\textbf{Lecturer.} Your screening calculation is wrong. Take it line by line, premises first.

\textbf{Student.} Unpolarized electrons of density $n$, at zero temperature, on a rigid neutralizing background; SI units, $v_q=e^2/(\varepsilon_0q^2)$. A weak static external potential energy $U\cos qx$ induces the density $A\cos qx$, with $A=\chi U$ and $1/\epsilon=1+v_q\chi$. The neutral uniform gas has energy density $f(n)$, chemical potential $\mu=f'(n)$ and compressibility $K$, taken positive, with $n^2K=dn/d\mu$. Without interaction $K=K_0$, and $q_{TF}^2=e^2n^2K_0/\varepsilon_0$. At small $q$ the compressibility sum rule gives
\begin{equation}\label{eq:slip}
\chi\to-n^2K \qquad\mbox{(wrong)},
\end{equation}
so, with $s=v_qn^2K=(q_{TF}^2/q^2)K/K_0$,
\begin{equation}
\epsilon\simeq\frac{1}{1-s} \qquad\mbox{(wrong)}.
\end{equation}

\textbf{Lecturer.} Here is the symptom. The ratio of induced to external charge is $v_q\chi$. Yours is $-s$, which diverges as $q\to0$: the cloud outgrows the charge it screens.

\textbf{Student.} Why shouldn't it? I refuse to assume perfect screening.

\textbf{Lecturer.} Then count energy. For slow modulations, take the internal energy other than the Hartree term to be local, given by $f$. To second order, the mean energy density changes by
\begin{equation}
\Delta=\frac{UA}{2}+\frac{A^2}{4}\left(\frac{1}{n^2K}+v_q\right).
\end{equation}
Your $A=-n^2KU$ gives $\Delta=n^2KU^2(s-1)/4$, positive for $s>1$. Staying uniform costs nothing, so yours cannot be the ground state.

\textbf{Student.} But equilibrium makes $\mu$ plus the potential energy constant. Isn't that Eq.~(\ref{eq:slip})?

\textbf{Lecturer.} Equation~(\ref{eq:slip}) is the faulty line: it omits the potential of the induced charge. $K$ describes compressing electrons and background together, whereas here the background stays put. Minimizing $\Delta$ gives
\begin{equation}
A=-n^2K\,(U+v_qA).
\end{equation}
The rule therefore belongs to the proper response $\tilde\chi=A/(U+v_qA)$, the response to the total potential:
\begin{equation}
\tilde\chi\to-n^2K,\qquad
\epsilon=1-v_q\tilde\chi\simeq1+\frac{q_{TF}^2}{q^2}\frac{K}{K_0}.
\end{equation}
The full response vanishes as $q^2$,
\begin{equation}
\chi=\frac{\tilde\chi}{\epsilon}\simeq-\frac{n^2K}{1+s}\simeq-\frac{\varepsilon_0q^2}{e^2},
\end{equation}
and $v_q\chi\to-1$. Perfect screening follows.

\textbf{Student.} But now $K$ has dropped out!

\textbf{Lecturer.} Out of the leading term of $\chi$. It survives in $\epsilon$ and in the local-field factor, defined by $1/\tilde\chi=1/\chi_0+v_qG_+$. Since the free-gas response $\chi_0$ tends to $-n^2K_0$,
\begin{equation}
G_+\simeq\left(1-\frac{K_0}{K}\right)\frac{q^2}{q_{TF}^2}.
\end{equation}

\textbf{Student.} Does my slip matter at the density of potassium?

\textbf{Lecturer.} Take $r_s=4.86$, where $4\pi(r_sa_0)^3/3=1/n$ and $a_0$ is the Bohr radius. Assume a model gas with kinetic and exchange energy and no correlation. With $k_F=(3\pi^2n)^{1/3}$,
\begin{equation}
f=n\left(\frac{3\hbar^2k_F^2}{10m}-\frac{3e^2k_F}{16\pi^2\varepsilon_0}\right).
\end{equation}
Differentiating twice,
\begin{equation}
\frac{K_0}{K}=1-\frac{1}{\pi k_Fa_0}=1-0.521\,\frac{r_s}{\pi},
\end{equation}
so $K$ is positive for $r_s<6.03$. Here $K_0/K=0.194$ and $q_{TF}^2/k_F^2=4/(\pi k_Fa_0)=3.22$.

At $q=0.2\,k_F$, with $\tilde\chi$ held at its limiting value, the model has $\epsilon=417$; you get $-0.0024$. The induced charge is $-0.998$ times the external one; you get $-416$. Your $\chi$ is too large in magnitude by the factor $1+s=417$, which grows as $q^{-2}$ at long wavelength.

How large does the cloud become as the wavelength grows? The plot shows the magnitude $|v_q\chi|$ of the ratio of induced to external charge against $q/k_F$ for the model gas at $r_s=4.86$, using the small-$q$ forms throughout, with our example $q=0.2\,k_F$ marked. The correct ratio $s/(1+s)$ stays just below 1 and tends to it as $q\to0$, which is perfect screening, while yours, $s$, climbs as $q^{-2}$ without bound.

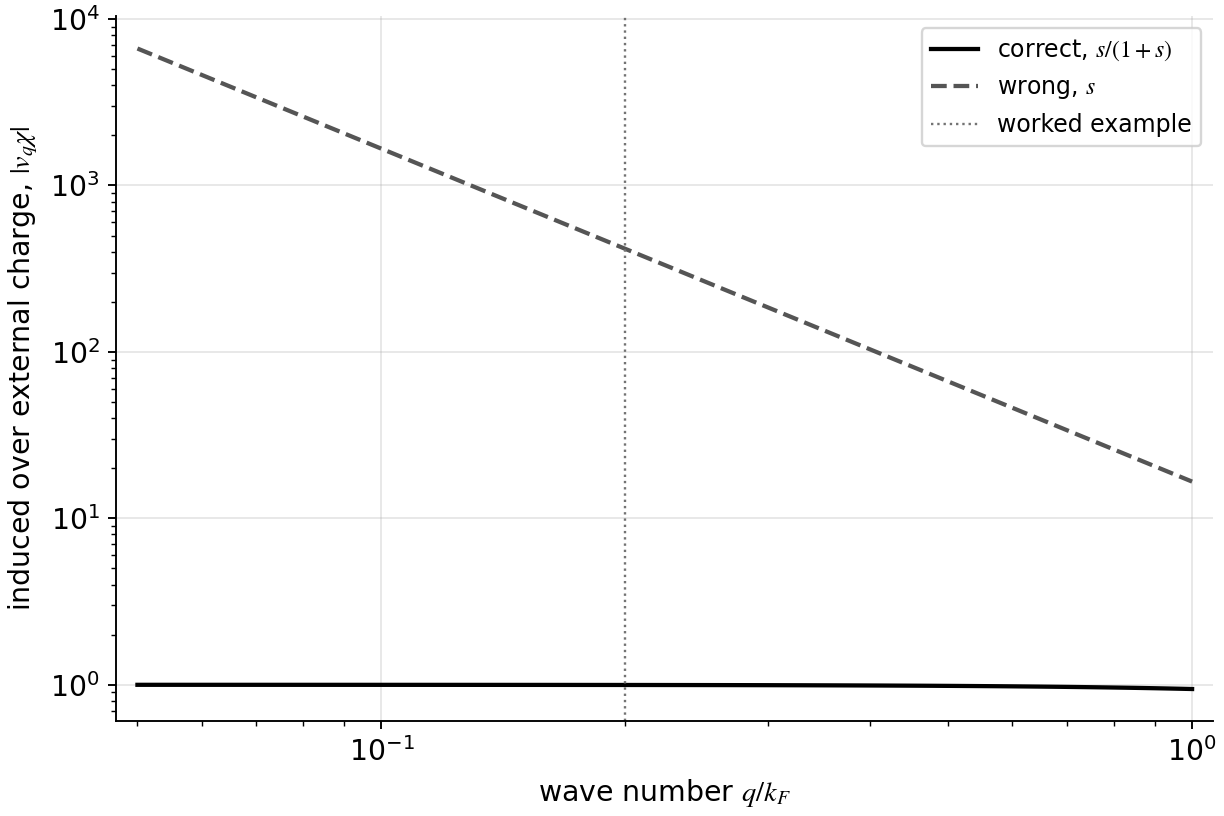

